Level curvatures under a twisted boundary condition: inferring the symmetry class and the diffusion constant

1. Model and data

Spinless electrons move on a cubic lattice with real nearest-neighbour hopping and a real random potential on every site. The sample is a cube of edge L, periodic in all directions, with a twist φ along x. The twist is spread evenly, so that a hop forward in x carries its share of the phase factor exp(iφ). The levels are E_n(φ). Their first and second derivatives with respect to φ are the velocity v and the curvature K. Since φ is in radians, both are energies.

Complex conjugation turns H(φ) into H(−φ), so the spectrum is even in φ and v = 0 at φ = 0. A change of φ by 2π is a gauge transformation, so v = 0 at φ = π as well. The derivatives are therefore taken at a fixed twist φ₀ between these points. There H is complex, which permits the unitary class but does not establish it.

The following values are made up for this exercise and rounded as data are. One level of fixed index near the band centre is taken from each of 4000 independent disorder configurations.

Edge of the cube: L = 10 nm
Mean level spacing, from separate configurations: Δ = 1.10 ± 0.01 meV
Median of |K|: K₁ = 1.21 meV
9/10 quantile of |K|: K₂ = 3.66 meV
Root mean square velocity: v_rms = 0.698 meV

Wanted are the Dyson index β, the velocity scale σ = ⟨v²⟩^(1/2), the diffusion constant D and the dimensionless conductance g. The value v_rms is kept aside as a test.

2. The curvature law

For the Gaussian ensembles with β = 1, 2 or 4 and a generic perturbation of the same symmetry, the Zakrzewski–Delande law reads

P(k) = C_β (1 + k²)^(−(β+2)/2), k = K/γ, γ = πβσ²/Δ,

with C_β = Γ((β+2)/2) / [√π Γ((β+1)/2)]. For β = 4 each Kramers pair counts as one level.

The case β = 2 can be derived in full. Write H(φ₀ + δ) = H₀ + δV, with H₀ from the Gaussian unitary ensemble (GUE) and V an independent matrix of the same kind. This model omits the second derivative of H. In the eigenbasis of H₀ the elements of V are independent Gaussians of mean zero, with ⟨V_nn²⟩ = ⟨|V_nm|²⟩ = σ². Hence v = V_nn is Gaussian, and second-order perturbation theory gives

K = 2 Σ_m |V_nm|²/(E_n − E_m), m ≠ n.

Put E_n = 0 and call the other levels x_m. Because |V_nm|² is exponentially distributed with mean σ², averaging over V leaves

⟨exp(iωK)⟩ = F(s) = ⟨Π_m x_m/(x_m + is)⟩, s = 2ωσ², ω > 0.

Choose the energy unit so that the joint density of the x_m is proportional to Π_m x_m² exp(−x_m²) times the product of all (x_l − x_m)² with l < m. Let there be 2r + 2 such levels. Partial fractions give

Π_m 1/(x_m + is) = Σ_j [1/(x_j + is)] Π_{l≠j} 1/(x_l − x_j).

All terms j contribute equally. In each, the last product cancels one power of the differences x_l − x_j. Integration over the levels l ≠ j then averages Π_l x_l(x_l − x_j). By Christoffel's formula, and because the weight is even, this average times x_j is proportional to the orthogonal polynomial of degree 2r + 1 for the weight x² exp(−x²). That polynomial is proportional to x L_r^(3/2)(x²), with L_r^(3/2) a Laguerre polynomial. With y = x²,

F(s) ∝ ∫₀^∞ y^(3/2) L_r^(3/2)(y) e^(−y)/(y + s²) dy.

Rodrigues' formula, r integrations by parts and the condition F(0) = 1 yield

F(s) = [1/Γ(3/2)] ∫₀^∞ y^(1/2) e^(−y) [y/(y + s²)]^(r+1) dy.

A GUE matrix of size N has density √(2N)/π at the centre in this unit. With N = 2r + 3 the spacing approaches Δ = π/(2√r) for large r. Set s = t/(2√r), so that t = πs/Δ = 2πσ²ω/Δ = γω. The bracket tends to exp(−t²/(4y)), and since it never exceeds 1 the limit may be taken under the integral:

F → [1/Γ(3/2)] ∫₀^∞ y^(1/2) exp(−y − t²/(4y)) dy = (1 + t) e^(−t).

This is real, so negative ω gives the same function of |t|. Its inverse Fourier transform is

P(k) = (1/π) ∫₀^∞ (1 + t) e^(−t) cos(kt) dt = (2/π)(1 + k²)^(−2),

which is the law for β = 2.

3. The tail

Large |K| comes from a near neighbour at distance ε, for which |K| ≈ 2|V₁₂|²/ε. The probability density of small distances is proportional to ε^β. Since ε ∝ 1/|K| and |dε| ∝ d|K|/K², the density of K falls as |K|^(−β−2), in agreement with the law.

For β = 2 the prefactor can be checked too. The density of levels at distance ε on one side is π²ε²/(3Δ³) for small ε. Counting both sides and using ⟨|V₁₂|⁶⟩ = 6σ⁶,

Prob(|K| > X) → 2 · [π²/(9Δ³)] · 8 · 6σ⁶/X³ = [4/(3π)] (γ/X)³, γ = 2πσ²/Δ.

Integration of P(k) over both tails gives the same expression.

4. Inferring β

Let G_β(x) be the probability that |k| < x. Integration of the law gives

G₁ = x/√(1 + x²)
G₂ = (2/π)[arctan x + x/(1 + x²)]
G₄ = (2/π)[arctan x + x/(1 + x²) + (2/3) x/(1 + x²)²]

Let x₁ and x₂ solve G_β = 1/2 and G_β = 9/10. The ratio ρ = K₂/K₁ has the expected value x₂/x₁, free of γ, and so tests β alone.

Its sampling error follows from counting. Among n independent values, the fraction found below x_i has variance p_i(1 − p_i)/n, where p₁ = 1/2 and p₂ = 9/10. The fractions below x₁ and x₂ have covariance p₁(1 − p₂)/n. To first order, an excess δG in the fraction moves the quantile by −δG/G′. With a_i = x_i G′_β(x_i), the relative variances are

(δK_i/K_i)² = p_i(1 − p_i)/(n a_i²),
(δρ/ρ)² = (1/n)[p₁(1 − p₁)/a₁² + p₂(1 − p₂)/a₂² − 2p₁(1 − p₂)/(a₁a₂)].

The last term is negative because the two quantiles tend to move together. The data give ρ = 3.02. The three classes predict:

β = 1: ρ = 3.58 ± 0.10; the data lie 5.4 standard errors away
β = 2: ρ = 3.08 ± 0.075; the data lie 0.69 standard errors away
β = 4: ρ = 2.77 ± 0.061; the data lie 4.2 standard errors away

Of these three candidates the data select β = 2.

The plot below shows the fraction 1 − G_β of levels whose |K| exceeds a given multiple of the median, a scaling that leaves no free parameter within each class. All three curves pass through the data point at the median by construction, and beyond it they fall faster for larger β. Where they cross the line for the upper tenth, the point at ρ = 3.02 lies closest to the curve for β = 2.

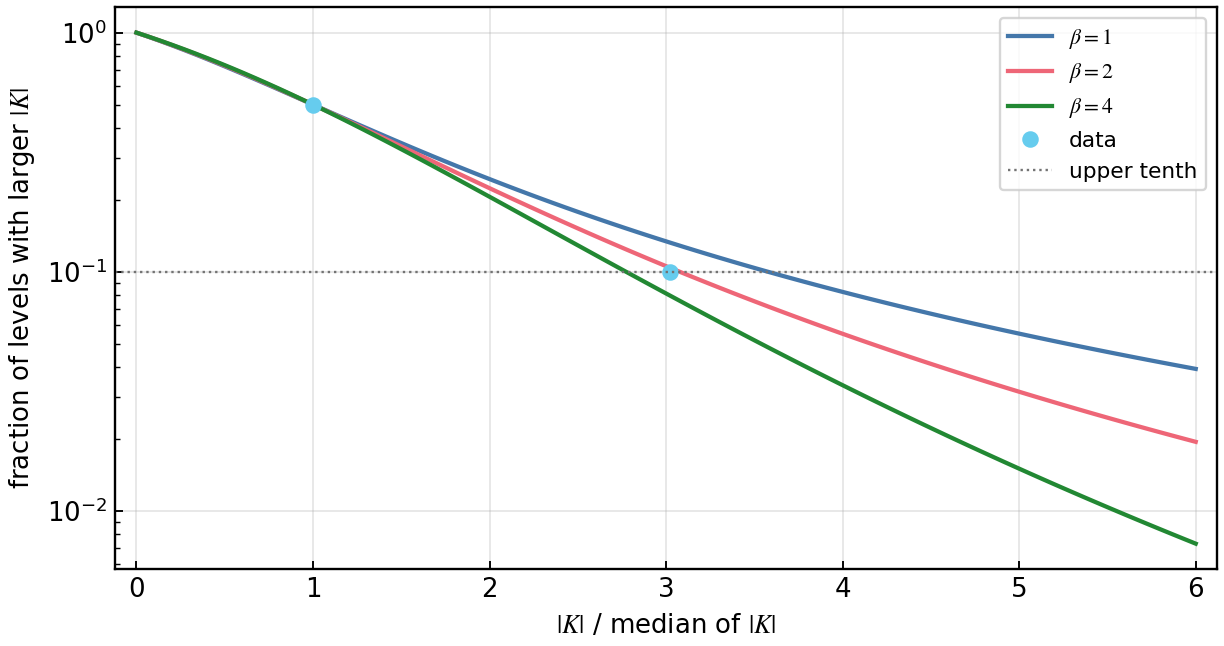

5. Inferring the scales

For β = 2 the median is x₁ = 0.442. Hence

γ = K₁/x₁ = 2.74 meV,
σ = [γΔ/(2π)]^(1/2) = 0.693 meV.

The diffusion constant follows from the Kubo–Greenwood formula. The even twist makes the electron velocity operator along x equal to u = (L/ħ)V. Let the delta functions in the formula be broadened over many spacings, within a window where ⟨|V_nm|²⟩ = σ², and let the density of level pairs be 1/Δ². The conductivity of the cube of volume L³ is then

σ_c = (πe²ħ/L³)(L/ħ)² σ²/Δ² = πe²σ²/(ħLΔ²).

The density of states per volume is 1/(ΔL³), so the Einstein relation σ_c = e²D/(ΔL³) gives

D = πL²σ²/(ħΔ) = γL²/(2ħ) = 2.08 cm²/s.

The spacing has cancelled: the curvature scale is twice the Thouless energy ħD/L². The conductance of the cube is σ_c L = g e²/h, with

g = 2π²σ²/Δ² = πγ/Δ = 7.83.

6. How the errors carry through

Let κ = δK₁/K₁ and η = δΔ/Δ. The counting formula gives κ = 2.0 %, and the quoted spacing error gives η = 0.91 %. The two are independent because Δ comes from separate configurations. Taking logarithms of the results,

δγ/γ = δD/D = κ,
δσ/σ = (1/2)(κ² + η²)^(1/2),
δg/g = (κ² + η²)^(1/2).

A spacing that is read too large raises σ and lowers g, while D stays unchanged. The inferred parameters are

β = 2
σ = 0.693 ± 0.0076 meV
D = 2.08 ± 0.042 cm²/s
g = 7.83 ± 0.17

Rounding K₁ to the nearest 0.01 meV shifts it by at most half that step, which is less than a quarter of its sampling error.

The velocities now test the result. For a Gaussian v of mean zero, the average of v² over n values has relative variance 2/n, so v_rms has relative error 1/√(2n), or 1.1 %. In the model V_nn is independent of the V_nm and of the levels, hence of K, and the errors of the two estimates of σ add in quadrature. The direct value 0.698 meV and the inferred value 0.693 meV differ by 0.50 combined standard errors. The curvature scale and the velocity scale thus agree with γ = 2πσ²/Δ within the errors of the data.